SF₆ in a hot laminar-flow tube: why does my decay line miss the cold reading, and what is the rate constant?

Question

I am working on a problem in thermal abatement. A trace of SF₆ in nitrogen flows through a wide, electrically heated tube at 1400 K. The outlet gas is mixed, diluted and analysed, so the recorded ratio of outlet to inlet mole fraction is y = A·p. Here p is the penetration, the fraction of the SF₆ that survives the tube, and A is an unknown factor for dilution and analyser gain, the same in all runs. The mean residence time τ is the heated volume divided by the volumetric flow at the tube temperature. The readings were made up for the exercise and rounded to two figures:

Run 0: heater off, y = 0.82
Run 1: τ = 0.5 s, y = 0.17
Run 2: τ = 1.0 s, y = 0.051
Run 3: τ = 1.5 s, y = 0.014
Run 4: τ = 2.0 s, y = 0.0046
Run 5: τ = 2.5 s, y = 0.0013

Each ln y has an independent Gaussian error of standard deviation σ = 0.05, rounding included.

Taking p = exp(−kτ), I fitted a straight line to ln y against τ for the five hot runs. It gives k = 2.43 s⁻¹, with χ² = 2.3 for three degrees of freedom. But its intercept gives A = 0.57, whereas with the heater off, where p = 1, I read 0.82. The problem says that the flow is laminar. What are k and A, and how do errors in the data carry into them?

Answer

The law p = exp(−kτ) describes plug flow, in which all the gas spends the same time in the tube. In laminar flow the residence time differs from streamline to streamline, so the exponential has to be averaged before it is compared with your readings.

1. The forward model

Take these premises. The flow is steady, isothermal and of constant density, with a fully developed parabolic profile along the whole heated length L of a tube of radius R. The SF₆ enters uniformly over the cross-section. It is destroyed irreversibly in the gas, within the heated length, with a first-order rate constant k, and it does not react on the wall. There is no radial or axial diffusion. The mixed outlet sample weights each streamline by its flow. Since the readings are invented, the k inferred below belongs to this model and is not a measured property of SF₆.

Write q = r²/R² for the radial position and U = L/τ for the mean speed. The velocity is u = 2U(1 − q). A ring of width dq has area πR² dq and carries the fraction 2(1 − q) dq of the flow. Its residence time is

t = L/u = sτ/2, where s = 1/(1 − q).

The variable s runs from 1 on the axis to infinity at the wall. Since dq = ds/s², the ring's share of the flow is 2 ds/s³, and of this share the fraction exp(−kt) survives. With the Damköhler number Da = kτ and the abbreviation z = Da/2,

p = 2 ∫₁^∞ exp(−zs) s⁻³ ds = 2E₃(Da/2).   (1)

Here Eₙ(z) = ∫₁^∞ exp(−zs) s⁻ⁿ ds is the exponential integral of order n. Because E₃(0) = 1/2, the penetration is 1 when there is no reaction.

For the behaviour at large Da, substitute v = z(s − 1):

p = (2/z) exp(−z) ∫₀^∞ g(v) dv, with g(v) = exp(−v)/(1 + v/z)³.   (2)

As z grows, g rises towards exp(−v), and by monotone convergence the integral tends to 1. Hence, asymptotically,

p ≈ 4 exp(−Da/2)/Da.

The exponent is half that of plug flow, and it is set by the gas on the axis, which leaves after τ/2.

2. Why the readings determine k

Define the sensitivity S as the fractional fall of p per fractional rise of k. From dE₃/dz = −E₂,

S = −∂(ln p)/∂(ln k) = z E₂(z)/E₃(z).   (3)

By (1), this is the mean of zs = z + v over the surviving molecules. So S = z + ⟨v⟩, where the average is taken with the weight g.

The derivative d⟨v⟩/dz equals the covariance of v with ∂(ln g)/∂z = 3v/[z(z + v)]. That function increases with v, so the covariance is positive. Thus ⟨v⟩ rises with z towards its limit of 1, the sensitivity increases with z, and

z < S < z + 1 for z > 0.

Now take two runs a and b, with b the longer. The factor A cancels from ln(y_a/y_b), and the derivative of this logarithm with respect to ln k is S_b − S_a, which is positive. The logarithm starts from zero at k = 0 and, by (2), grows without bound. Any ratio greater than 1 therefore fixes a single k, and either reading then fixes A. With six readings, four degrees of freedom remain to test the model.

Since p depends on the product kτ, equation (3) also gives the slope of your plot:

−∂(ln p)/∂τ = S/τ = k/2 + ⟨v⟩/τ.

At τ = 0 this equals k, because E₂(0)/E₃(0) = 2. At long times it tends to k/2. The cold reading lies at the steep start of a curve that flattens, and your straight line was fitted to the flatter part.

3. The fit

Treat run 0 as a point with z = 0, p = 1 and S = 0. For each of the N = 6 runs define the residual

eᵢ = ln yᵢ − ln A − ln pᵢ, with pᵢ = 2E₃(kτᵢ/2).

For independent Gaussian errors of equal size, maximum likelihood means minimising χ² = Σeᵢ²/σ². The derivatives of eᵢ with respect to ln A and ln k are −1 and Sᵢ, so the minimum satisfies

Σeᵢ = 0 and ΣSᵢeᵢ = 0.   (4)

The first condition makes ln A the mean of ln(yᵢ/pᵢ). Inserting this into the second leaves one equation for k, whose numerical solution gives

k = 4.04 s⁻¹ and A = 0.82.

The fitted values for each run are:

Run 0: Da = 0, p = 1, S = 0, e/σ = -0.02
Run 1: Da = 2.02, p = 0.217, S = 1.36, e/σ = -0.90
Run 2: Da = 4.04, p = 0.0589, S = 2.51, e/σ = 1.07
Run 3: Da = 6.06, p = 0.0173, S = 3.60, e/σ = -0.27
Run 4: Da = 8.07, p = 0.00529, S = 4.67, e/σ = 1.14
Run 5: Da = 10.09, p = 0.00167, S = 5.72, e/σ = -1.02

Even in run 5 the large-Da form exceeds (1) by a factor of 1.53, so these data call for the full exponential integral.

The minimum is χ² = 4.4. With the model linearised about the fit, χ² follows the chi-square law for four degrees of freedom, for which the probability of a larger value is (1 + χ²/2) exp(−χ²/2). Here that probability is 0.36. A straight line through all six readings, with run 0 placed at τ = 0, has χ² = 27.6 and a probability of 1.5 × 10⁻⁵. The readings are thus consistent with the laminar model and reject plug flow.

The laminar model also accounts for your numbers. A straight line fitted to the five error-free hot values ln(A·pᵢ) has a decay constant of 2.43 s⁻¹, which is 0.60 times k, and an intercept corresponding to a factor of 0.57. Your small χ² shows that the five hot runs, with A free, are compatible with a line whose slope is far from the rate constant. It is the cold reading that separates the two models.

The laminar curve bends most at short times, so in a plot of y against τ on a logarithmic scale it stays close to your straight line through the hot runs, yet reaches 0.82 at τ = 0, where the line gives only 0.57. It is drawn with the fitted k = 4.04 s⁻¹ and A = 0.82. The plug-flow line A exp(−kτ) with the same k and A is its tangent at τ = 0 and falls far below the hot readings.

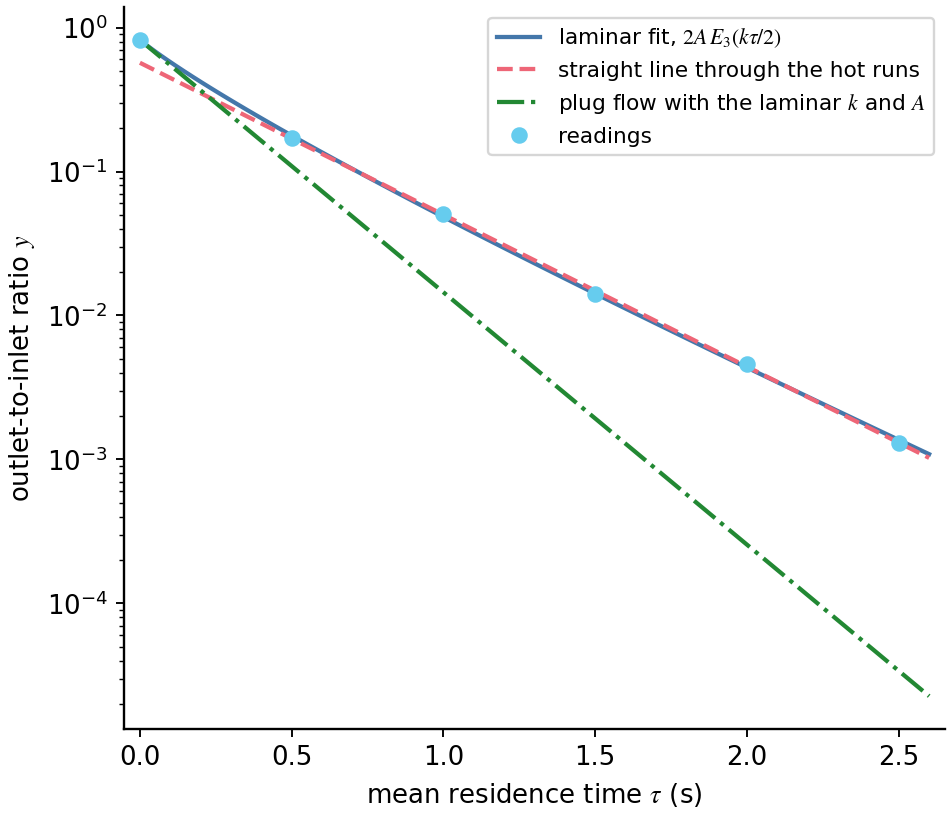

4. How errors in the data carry through

Let each ln yᵢ change by a small amount δᵢ. To first order, a change of the parameters moves the model value ln(A·pᵢ) by δ(ln A) − Sᵢ δ(ln k). Refitting the linearised model is therefore a linear regression of the δᵢ on the Sᵢ. Write S̄ for the mean of the six sensitivities and W = Σ(Sᵢ − S̄)². The regression gives

δ(ln k) = −Σ(Sᵢ − S̄)δᵢ / W,   (5)

δ(ln A) = (Σδᵢ)/N + S̄ δ(ln k).   (6)

For your runs S̄ = 2.98 and W = 22.5.

Random errors. Let the δᵢ be independent, each with variance σ². Their mean is uncorrelated with δ(ln k), because Σ(Sᵢ − S̄) = 0. Squaring and averaging (5) and (6) then gives the standard deviations

σ(ln k) = σ/√W = 1.1 %,

σ(ln A) = σ √(1/N + S̄²/W) = 3.7 %.

The result, with errors of one standard deviation from the readings, is

k = 4.04 ± 0.04 s⁻¹, A = 0.82 ± 0.03.

The covariance of ln A and ln k is σ²S̄/W, so their correlation coefficient is S̄/√(S̄² + W/N) = 0.84. It is positive because a larger A is partly offset by a faster decay. The precision of k depends on the spread of the sensitivities, and the two extreme runs, 0 and 5, supply 73 % of W.

A common gain error. If all readings are wrong by the same factor, all δᵢ are equal and (5) vanishes. The whole error goes into A.

A common flow error. If all the listed residence times are too long by a factor 1 + η, the same products kτᵢ are reached with k divided by 1 + η. Neither A nor χ² changes, so the fit cannot reveal this error. Assume that η has a standard deviation of 2 %, independent of the reading errors. Adding the variances to first order raises the uncertainty of k to 2.3 %, or 0.09 s⁻¹.

An analyser background. If a small constant b is added to each reading, then δᵢ = b/yᵢ to first order, and (5) becomes

δ(ln k) = −(b/W) Σ(Sᵢ − S̄)/yᵢ.

The smallest reading dominates this sum. An assumed background b = 0.0001 lowers the fitted k by 1.1 %, because it makes the longest run look less complete than it is.

5. The bias that radial diffusion would cause

Equation (5) also converts a change of the model into a change of k. Keep the other premises, but allow a radial diffusivity D, with an impermeable wall. The concentration c, scaled to 1 at the inlet, then obeys

u ∂c/∂x = −kc + D∇²c,

where x is the axial distance and ∇² is the radial part of the Laplacian. Let w = exp[−k(L − x)/u] be the fraction that survives from x to the outlet along a streamline. Multiplying the equation by w gives

∂(uwc)/∂x = Dw∇²c.

Integrate this over the heated volume and divide by the flow πR²U. On the left, the outlet term is the new penetration and the inlet term is (1), so their difference is the change δp. On the right, integrate by parts in r:

δp = −[D/(πR²U)] ∫∫ (∂w/∂r)(∂c/∂r) 2πr dr dx.

To first order in D, use the diffusion-free concentration on the right. With ξ = x/L, this is c = exp(−zξs), while w = exp[−z(1 − ξ)s]. Since (∂s/∂r)² = 4qs⁴/R²,

(∂w/∂r)(∂c/∂r) = 4z² ξ(1 − ξ) q s⁴ exp(−zs)/R².

The integral of ξ(1 − ξ) from 0 to 1 is 1/6. Also 2πr dr = πR² ds/s² and qs² = s² − s. With ε = Dτ/R²,

δp = −(2/3) ε z² ∫₁^∞ (s² − s) exp(−zs) ds = −(2/3) ε (1 + 2/z) exp(−z).   (7)

This is the first-order term in ε at fixed z > 0. It is negative, so diffusion improves the destruction at this order.

Assume R = 0.10 m and D = 1.5 cm²/s for the model tube. Then ε runs from 0.0075 in run 1 to 0.037 in run 5, and (7) lowers the penetration by 2.5 % and 13 % in those runs. The cold run is unaffected, since there c = 1 throughout.

Putting δᵢ = δpᵢ/pᵢ into (5) shows that readings from such a tube, analysed with (1), give a k that is too high by 2.3 %. This bias is larger than the random error from the readings, and removing it gives k = 3.94 s⁻¹ to first order. At fixed residence times it scales as D/R², so doubling the radius divides it by four.

6. The laminar-flow penalty

Return to the diffusion-free model and its fitted k, and ask for a penetration p* = 0.0001. Solving 2E₃(z*) = p* gives z* = 7.57, so the required mean residence time is

τ* = 2z*/k = 3.75 ± 0.04 s.

The error quoted is that from the readings. Its relative size equals that of k, because z* is fixed by the target.

Plug flow with the same k would need ln(1/p*)/k = 2.28 s. At equal throughput, the laminar tube therefore needs a heated volume larger by the factor

2z*/ln(1/p*) = 1.64.

Both k and A have dropped out of this factor, so it carries none of the error in the readings. By (2), ln(1/p*)/z* tends to 1 as p* tends to zero, and the factor then tends to 2.